Dear colleague,

The charge that an insulating film with a grounded back can carry away from a grounded plate is limited by breakdown of the gas in the opening gap. I derive the limit below, put it in closed form for a Townsend gas, and evaluate it for a model of your glass layer leaving a metal stage in nitrogen. I use SI units, and the results hold under four premises.

(a) The film has thickness t and relative permittivity εᵣ. It does not conduct and holds no volume charge. Its back is bonded to a grounded conductor. Its free face carries a uniform charge and faces a parallel grounded plate across a gas gap of width d. All surfaces are infinite planes, and the gas has permittivity ε₀. Reversing the charge reverses the fields without changing their size, so I let σ denote the magnitude of the charge per area and V the magnitude of the potential of the face.

(b) The face leaves contact with charge density σ₀, and the gap opens to a final width D. The motion is slow enough that the fields are electrostatic and that any discharge is complete before the gap changes.

(c) The gas has a breakdown voltage V_b(d). While V ≤ V_b, no charge enters or leaves the face. When V exceeds V_b, a discharge starts and lowers σ, uniformly over the face and without reversing its sign, until V ≤ V_b holds again.

(d) For the closed form I adopt Townsend's model. In a field E and at pressure p, an electron makes α = Ap exp(−Bp/E) ionizations per unit length of drift, where A and B are constants of the gas at fixed temperature. No electrons are lost by attachment. Each positive ion reaches the cathode and releases on average γ electrons there, with γ a constant of whichever surface is the cathode. Up to the threshold, the avalanches do not alter the field.

Step 1. The voltage across the gap

Neither layer contains volume charge, so by Laplace's equation the potential is linear across each. Both conductors are at zero potential. The field therefore has magnitude V/d in the gas and V/t in the film, and for a positive charge both fields point away from the charged face. Gauss's law for a flat box enclosing unit area of that face gives

σ = ε₀V/d + ε₀εᵣV/t = ε₀V(εᵣ/t + 1/d).   (1)

Write s = t/εᵣ for the width of a gas layer with the same capacitance per area as the film. Solving (1) for the voltage and for the field E = V/d in the gas, I find

V = σsd/[ε₀(s + d)],   E = σs/[ε₀(s + d)].   (2)

At fixed charge, the voltage rises from zero at contact toward σs/ε₀ as the gap opens, while the field falls from σ/ε₀ toward zero.

Step 2. The bound on the surviving charge

At a given gap, (1) makes σ proportional to V. The condition V ≤ V_b(d) is therefore equivalent to σ ≤ σ_b(d), where the threshold charge is

σ_b(d) = ε₀V_b(d)(εᵣ/t + 1/d).   (3)

By (b) and (c), the charge that remains when the film moves on from a gap d is at most σ_b(d), and it cannot grow afterwards. The final charge thus obeys this inequality for every gap that was passed, and so it is at most

σ_max = min over 0 < d ≤ D of ε₀V_b(d)(εᵣ/t + 1/d).   (4)

The bound can be reached: a film that starts with σ₀ = σ_max exceeds the threshold at no gap, and by (c) it keeps all its charge. Hence (4) is the largest charge density that survives the separation.

If we add the premise that each discharge stops just at the threshold, we also obtain the final charge itself. At each gap the charge is then either left alone or cut down to σ_b(d), so it equals the lowest of σ₀ and all the thresholds met so far. At the end,

σ_final = min(σ₀, σ_max).   (5)

Step 3. The breakdown voltage

Under (d), the number n of electrons in an avalanche grows along the drift coordinate z as dn/dz = αn. The field is uniform, so one electron leaving the cathode becomes exp(αd) electrons at the anode and leaves exp(αd) − 1 ions behind. These ions release

μ = γ[exp(αd) − 1]

new electrons at the cathode. Successive generations have sizes 1, μ, μ², …, which die away for μ < 1 and grow for μ > 1. The threshold μ = 1 defines breakdown and can be written

αd = L,   L = ln(1 + 1/γ).   (6)

Insert α with E = V_b/d. This gives Apd exp(−Bpd/V_b) = L, and taking logarithms gives Paschen's law,

V_b = Bpd/ln(Apd/L).   (7)

Since α increases with the field, μ exceeds 1 when V exceeds this value, as (c) requires. Now define

d₀ = L/(Ap),   V₀ = Bpd₀ = BL/A,   x = d/d₀,

so that V_b = V₀x/ln x for x > 1. For x ≤ 1 we have αd < Apd ≤ L at any finite field. Condition (6) cannot then be met, V_b counts as infinite, and these gaps put no restriction on the charge.

The derivative of x/ln x is (ln x − 1)/(ln x)², which changes from negative to positive at x = e, the base of natural logarithms. The Paschen minimum is therefore Vₘ = eV₀, at the gap dₘ = ed₀.

Step 4. The minimum of the threshold charge

Put V_b = V₀x/ln x into (3), use V₀/d₀ = Bp, and introduce the dimensionless thickness k = s/d₀. Then

σ_b = ε₀Bp f(x),   f(x) = (1 + x/k)/ln x.   (8)

The function f tends to infinity both as x approaches 1 from above and as x grows without limit. Its derivative is

f′(x) = [x(ln x − 1) − k]/[kx(ln x)²].

The denominator is positive. In the numerator, x(ln x − 1) has derivative ln x, so for x > 1 it rises steadily from −1, passes through zero at x = e, and grows without limit. For each k > 0 the numerator thus changes sign once, from negative to positive. Consequently f has a single minimum, at a point x_c > e that satisfies

x_c(ln x_c − 1) = k.

Substitute x_c = exp(1 + w), with w > 0. The condition becomes

w exp(w) = k/e,   that is,   w = W(k/e),   (9)

where W is the principal branch of the Lambert function, the inverse of w exp(w). It follows that x_c = k/w and ln x_c = 1 + w, and therefore

f(x_c) = (1 + 1/w)/(1 + w) = 1/w.

The critical gap is d_c = x_c d₀ = s/w, which can also be written dₘ exp(w). For any final separation D ≥ d_c, the bound (4) becomes

σ_max = ε₀Bp/w,   w = W(Apt/[eεᵣ ln(1 + 1/γ)]).   (10)

If the motion ends at a gap between d₀ and d_c, the threshold is still falling there, and the bound is σ_b(D).

Step 5. Consequences

Let the film carry σ_max. By (2), the field in the gas at the critical gap is Bp/(1 + w). As the gap opens further, the potential of the face rises toward

V∞ = σ_max s/ε₀ = Bpd_c = Vₘ exp(w).   (11)

This exceeds the Paschen minimum, yet no further discharge occurs, because σ_b increases beyond d_c.

The critical gap is wider than dₘ, since w > 0. If you evaluated (3) at the Paschen minimum, (8) and (9) would give you

σ_b(dₘ)/σ_max = w(1 + e/k) = w + exp(−w).   (12)

This ratio is greater than 1 because exp(−w) > 1 − w, so that choice overestimates the surviving charge. In the thin-film limit k → 0 we have w → 0 and the ratio tends to 1. By (11), σ_max then approaches ε₀εᵣVₘ/t, the charge density of the film as a capacitor charged to Vₘ.

Logarithmic differentiation of (9) gives d(ln w)/d(ln k) = 1/(1 + w). Since k is proportional to pt, (10) yields

∂(ln σ_max)/∂(ln t) = −1/(1 + w),   ∂(ln σ_max)/∂(ln p) = w/(1 + w).   (13)

A thicker film therefore keeps less charge, although its potential V∞, which is proportional to tσ_max, is higher. Lowering the pressure lowers the bound, provided D remains at least d_c.

Step 6. Your glass layer

Take a layer of thickness t = 100 µm, grounded on its back and drawn from the metal stage to D = 1 mm at p = 100 kPa. For the glass I assume εᵣ = 5. For a model gas standing in for nitrogen I assume A = 9 Pa⁻¹ m⁻¹ and B = 250 V Pa⁻¹ m⁻¹, and for the cathode I assume γ = 0.01. The numbers that follow belong to this model and are not measured properties of glass or nitrogen.

These inputs give s = 20 µm, L = 4.62 and d₀ = 5.13 µm. The Paschen minimum is Vₘ = 348 V at dₘ = 13.9 µm. Equations (7) and (3) give the following thresholds along the way:

d = 8 µm:   V_b = 450 V,   σ_b = 697 µC/m²
d = 14 µm:   V_b = 348 V,   σ_b = 375 µC/m²
d = 28 µm:   V_b = 412 V,   σ_b = 313 µC/m²
d = 60 µm:   V_b = 610 V,   σ_b = 360 µC/m²
d = 100 µm:   V_b = 842 V,   σ_b = 447 µC/m²

With k = 3.90, equation (9) gives w = 0.707. The critical gap is d_c = 28.3 µm, which is smaller than D, so (10) applies:

σ_max = 313 µC/m²,

or 1.95 × 10¹¹ elementary charges per cm². The voltage across the critical gap is 414 V, and the limiting potential (11) is 707 V. By (12), evaluating the threshold at the Paschen minimum would overestimate the charge by 20 percent.

Suppose finally that contact leaves an assumed σ₀ = 500 µC/m² and that discharges stop at the threshold. Solving σ_b(d) = σ₀ on the falling branch of (8) places the first breakdown at d = 9.95 µm. The charge then follows σ_b downward until the gap reaches d_c, and it stays constant from there on. By (5) the layer keeps 63 percent of its initial charge, and by (2) its face arrives at the final gap with a potential of magnitude 693 V.

The plot below shows this history together with the threshold σ_b(d) of (8), on a logarithmic scale of gap width, for t = 100 µm, εᵣ = 5 and p = 100 kPa in the model gas. The charge stays at σ₀ = 500 µC/m² until it meets the threshold, and then follows it down past the Paschen minimum at dₘ = 13.9 µm to σ_max = 313 µC/m² at d_c = 28.3 µm. Beyond that gap the threshold rises again and no more charge is lost.

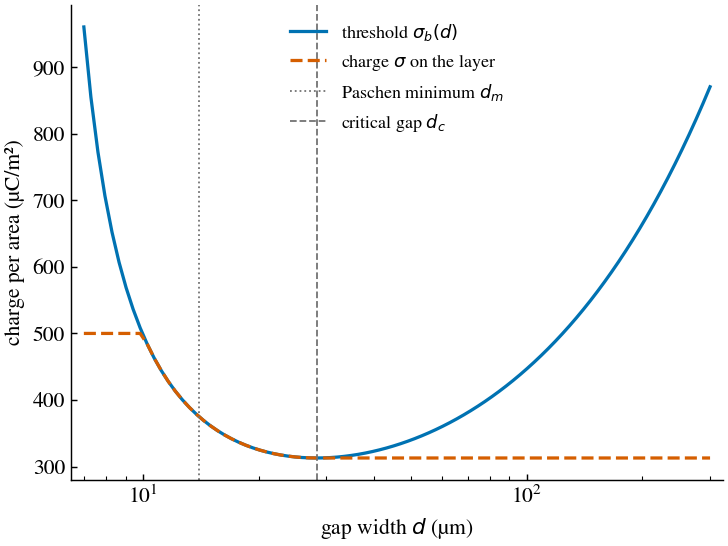

With best regards